Dear colleague,

A velocity that you extract from the terminal voltages of a transistor contains the source and drain resistances as well as the motion of the electrons in the channel. The six problems below separate the two and apply the separation to a stacked silicon nanosheet transistor.

We consider an n-channel device in the steady state, with no gate current and no body contact. The source terminal is grounded, the gate is at $V_G$ and the drain terminal is at $V_D$. The inner ends of the channel are at $V_s$ and $V_d$, and the current $I>0$ flows from drain to source. The *virtual source* is the top of the energy barrier that the electrons cross on entering the channel. There, $Q$ is the magnitude of the mobile charge per unit gated area, and $v_{x0}$ is the mean electron velocity toward the drain. For a total gated width $W$ these definitions give

$$I=WQ\,v_{x0}. \tag{1}$$

The device is above threshold, $Q>0$. It is also in saturation, by which we mean that electrons injected from the drain do not reach the virtual source.

## Problem 1. The intrinsic transistor

(a) Assume that $Q$ is a linear function of $V_G$, $V_d$ and $V_s$, plus a constant. Write it in terms of a capacitance, a threshold voltage and a coefficient of drain-induced barrier lowering (DIBL).

(b) Assume that a fraction $r$ of the electron flux crossing the barrier is scattered back over it, with $0\le r<1$, and that both streams have the same mean speed $u$ along the channel. Find $v_{x0}$.

**Solution.** (a) Write $Q=c_GV_G+c_DV_d+c_SV_s-Q_0$, with constants $c_G>0$ and $c_D\ge0$. Raising all three potentials by the same amount cannot change the charge, so $c_S=-(c_G+c_D)$. Define the inversion capacitance per area $C_{\rm inv}=c_G$, the DIBL coefficient $\delta=c_D/c_G$ and the threshold parameter $V_{T0}=Q_0/c_G$. Then

$$Q=C_{\rm inv}\left[(V_G-V_s)-V_{T0}+\delta\,(V_d-V_s)\right]. \tag{2}$$

The threshold voltage is $V_{T0}-\delta(V_d-V_s)$. In this convention $\delta$ is a non-negative pure number, in volts per volt.

(b) Let $f$ be the forward particle flux per unit width and $q$ the elementary charge. The two streams have areal densities $f/u$ and $rf/u$. Their charges add and their currents subtract, so $Q=qf(1+r)/u$ and $I=Wqf(1-r)$. Equation (1) gives

$$v_{x0}=u\,\frac{1-r}{1+r},\qquad r=\frac{u-v_{x0}}{u+v_{x0}}. \tag{3}$$

Ballistic transport is the case $r=0$, where $v_{x0}$ takes its largest value, $u$. Problems 2 to 5 use (1) and (2) without (3), so their results hold for any amount of backscattering.

## Problem 2. The overdrive lost in the resistances

Ohmic resistances $R_S$ and $R_D$ join the channel to the source and drain terminals. Express $Q$ through the current and the terminal overdrive

$$U=V_G-V_{T0}+\delta V_D .$$

Then set both resistances equal to $R$.

**Solution.** Ohm's law gives $V_s=IR_S$ and $V_d=V_D-IR_D$. The voltages that act on the channel are therefore

$$V_G-V_s=V_G-IR_S,\qquad V_d-V_s=V_D-I(R_S+R_D).$$

Inserting them into (2) yields

$$Q=C_{\rm inv}\left\{U-I\left[R_S+\delta\,(R_S+R_D)\right]\right\}.$$

For $R_S=R_D=R$ this becomes

$$Q=C_{\rm inv}\left[U-IR\,(1+2\delta)\right]. \tag{4}$$

The two parts of the factor $1+2\delta$ have different origins. The 1 comes from the source resistance, which lowers the inner gate-to-source voltage by $IR$. The $2\delta$ comes from both resistances, which lower the inner drain-to-source voltage by $2IR$ and so raise the threshold by $2\delta IR$. Here $R$ is the resistance of one side of the whole device, in ohms; the corresponding width-normalised resistance is the product $RW$.

## Problem 3. From the apparent to the intrinsic velocity

Suppose you divide the saturation current by the charge that the terminal voltages would induce without resistances:

$$v=\frac{I}{WC_{\rm inv}\,(V_G-V_{T0}+\delta V_D)}. \tag{5}$$

Find $v_{x0}$ in terms of this apparent velocity $v$, and show that the correction stays finite under our premises.

**Solution.** Equations (1) and (4) give

$$I=WC_{\rm inv}v_{x0}\left[U-IR(1+2\delta)\right].$$

Substitute $I=WC_{\rm inv}Uv$ from (5) on both sides and divide by $WC_{\rm inv}U$:

$$v=v_{x0}\left[1-WC_{\rm inv}R(1+2\delta)\,v\right].$$

The intrinsic velocity is thus

$$\boxed{\,v_{x0}=\frac{v}{1-WC_{\rm inv}R\,(1+2\delta)\,v}\,} \tag{6}$$

No derivative with respect to bias was taken. Equation (6) therefore holds at each bias point separately, even if $v_{x0}$ varies from one point to the next.

To interpret the denominator, define

$$x=WC_{\rm inv}R(1+2\delta)\,v=\frac{IR(1+2\delta)}{U}. \tag{7}$$

Equation (4) now reads $Q=C_{\rm inv}U(1-x)$, so $x$ is the fraction of the terminal overdrive lost in the resistances. Since $Q>0$, equation (4) requires $U>IR(1+2\delta)$, and hence $0<x<1$ for $R>0$. The denominator of (6) lies between 0 and 1, and $v_{x0}$ exceeds $v$. The extraction (5) overcounts the charge by the factor $1/(1-x)$ and underestimates the velocity by the same factor.

Taking the reciprocal of (6) gives an additive form:

$$\frac1v=\frac1{v_{x0}}+WC_{\rm inv}R(1+2\delta). \tag{8}$$

However large $v_{x0}$ becomes, the apparent velocity stays below $1/[WC_{\rm inv}R(1+2\delta)]$.

## Problem 4. What the saturation curves determine

For this problem, add the premise that $v_{x0}$ is constant over a range of bias. Can you obtain $\delta$, $V_{T0}$ and $R$ from the terminal curves in that range?

**Solution.** By (8), $v$ is now constant too, and $I=WC_{\rm inv}v\,(V_G-V_{T0}+\delta V_D)$ is linear in both terminal voltages. The transconductance and the output conductance are

$$g_m=\frac{\partial I}{\partial V_G}=WC_{\rm inv}v,\qquad g_d=\frac{\partial I}{\partial V_D}=\delta\,g_m .$$

The resistances reduce both by the same factor, so $\delta=g_d/g_m$ needs no correction. The straight line $I(V_G)$ extrapolates to zero current at $V_G=V_{T0}-\delta V_D$, which gives you $V_{T0}$, again without knowledge of $R$.

Multiplying (6) by $WC_{\rm inv}$ expresses the intrinsic transconductance through the terminal slopes:

$$WC_{\rm inv}v_{x0}=\frac{g_m}{1-R\,(g_m+2g_d)}.$$

The resistance itself cannot be found from these curves. With $WC_{\rm inv}$, $\delta$ and $V_{T0}$ fixed, all pairs $(v_{x0},R)$ that give the same right-hand side of (8) produce the same current throughout the range. You must supply $R$ from separate information.

## Problem 5. The propagation of errors

Find the first-order change of $v_{x0}$ caused by errors in $R$, $I$, $WC_{\rm inv}$, $V_{T0}$ and $\delta$, at fixed terminal voltages.

**Solution.** The apparent velocity depends on several of these quantities, so we first eliminate it between (5) and (6):

$$v_{x0}=\frac{I}{WC_{\rm inv}\left[U-IR(1+2\delta)\right]}.$$

The bracket equals $(1-x)U$. Logarithmic differentiation gives

$$\frac{\Delta v_{x0}}{v_{x0}}=\frac{x}{1-x}\frac{\Delta R}{R}+\frac{1}{1-x}\frac{\Delta I}{I}-\frac{\Delta(WC_{\rm inv})}{WC_{\rm inv}}+\frac{\Delta V_{T0}-(V_D-2IR)\,\Delta\delta}{(1-x)\,U}. \tag{9}$$

A relative error in $R$ is attenuated for $x<1/2$ and amplified for $x>1/2$. A relative error in the capacitance passes through with unit magnitude whatever the value of $x$, because the last form of (7) does not contain $C_{\rm inv}$.

## Problem 6. A stacked silicon nanosheet transistor

Take a model device with a gate length of 12 nm and the following assumed parameters.

| Assumed parameter | Value |
|---|---|
| Number of identical sheets in parallel, $N$ | 3 |
| Sheet width, $w$ | 20 nm |
| Sheet thickness, $t$ | 5 nm |
| Gate dielectric thickness, $t_{\rm ox}$ | 1 nm |
| Its relative permittivity, $\varepsilon_{\rm ox}$ | 4 |
| Effective depth of the inversion charge, $z$ | 1 nm |
| Threshold parameter, $V_{T0}$ | 0.3 V |
| DIBL coefficient, $\delta$ | 0.06 |
| Resistance of each side of the stack, $R$ | 700 Ω |
| Mean speed of each stream, $u$ | 1.5 × 10⁷ cm/s |

Assume that the charge is uniform around the perimeter of each sheet. Model $C_{\rm inv}$ as two planar capacitors in series, the dielectric and a silicon layer of thickness $z$ that represents the whole semiconductor contribution. For silicon use the static dielectric constant $\varepsilon_{\rm Si}$ = 11.7 (compiled value, Ioffe Institute).

Suppose you read a current of 150 µA at $V_G$ = 0.7 V and $V_D$ = 0.7 V, with the device taken to be in saturation.

(a) Find the apparent and intrinsic velocities.

(b) Find the effect of dropping the term $2\delta$, and that of an assumed error of 10 % in $R$.

(c) Find the backscattered fraction, and the largest $R$ compatible with your reading.

**Solution.** (a) The gate length does not appear explicitly in (6); it enters through the parameters assumed for this device and through your reading. The gated width is the total perimeter, $W=2N(w+t)$ = 150 nm, so $RW$ = 105 Ω µm. With $\varepsilon_0$ the vacuum permittivity, the capacitance is

$$C_{\rm inv}=\frac{\varepsilon_0}{t_{\rm ox}/\varepsilon_{\rm ox}+z/\varepsilon_{\rm Si}},$$

which comes to 2.64 µF/cm². The terminal overdrive is $U$ = 0.442 V, and (5) gives the apparent velocity $v$ = 8.57 × 10⁶ cm/s.

Each resistance drops $IR$ = 0.105 V. The channel therefore sees a gate-to-source voltage of 0.595 V and a drain-to-source voltage of 0.490 V. By (7), the lost fraction of the overdrive is $x$ = 0.266. Equation (6) then gives the model's intrinsic velocity,

**$v_{x0}$ = 1.17 × 10⁷ cm/s,**

which is 36.3 % above the apparent one.

(b) Replacing $1+2\delta$ by 1 in (6), with $v$ unchanged, gives 1.12 × 10⁷ cm/s, too low by 3.7 %. In (9) the coefficient of $\Delta R/R$ is $x/(1-x)$ = 0.363. Overestimating $R$ by 10 % thus raises the extracted $v_{x0}$ by 3.6 % to first order.

(c) With the corrected velocity, (3) gives $r$ = 0.124. With $v$ in place of $v_{x0}$ it would give 0.273, more than twice as much, because the voltage lost in the resistances would be counted as backscattering in the channel.

Finally, (3) requires $v_{x0}\le u$. Inserting this condition into (8) bounds the resistance:

$$R\le\frac{1/v-1/u}{WC_{\rm inv}(1+2\delta)}.$$

For your reading the bound is 1.13 kΩ per side. At that resistance the channel of the model would be ballistic, and at the assumed 700 Ω its virtual-source velocity is 78 % of the ballistic value.

The extracted $v_{x0}$ climbs ever more steeply with the resistance $R$ that you insert in (6), plotted here with your reading of 150 µA and all other parameters held fixed. It starts from the apparent velocity at $R=0$, passes the assumed 700 Ω at the vertical line, and meets the horizontal ballistic limit at the bound of 1.13 kΩ. The curve without the term $2\delta$ lies lower, by an amount that grows with $R$.

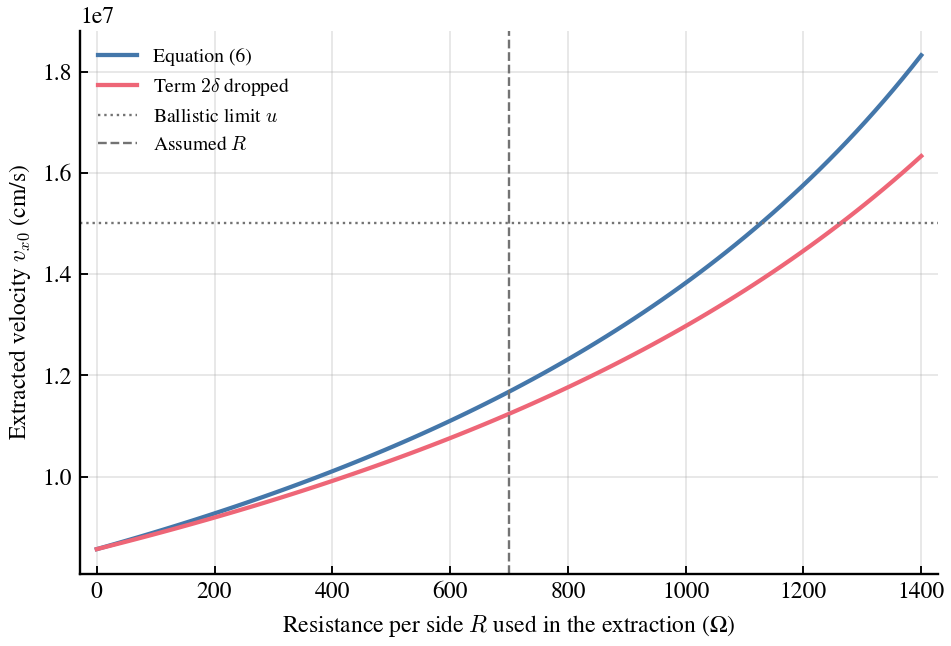

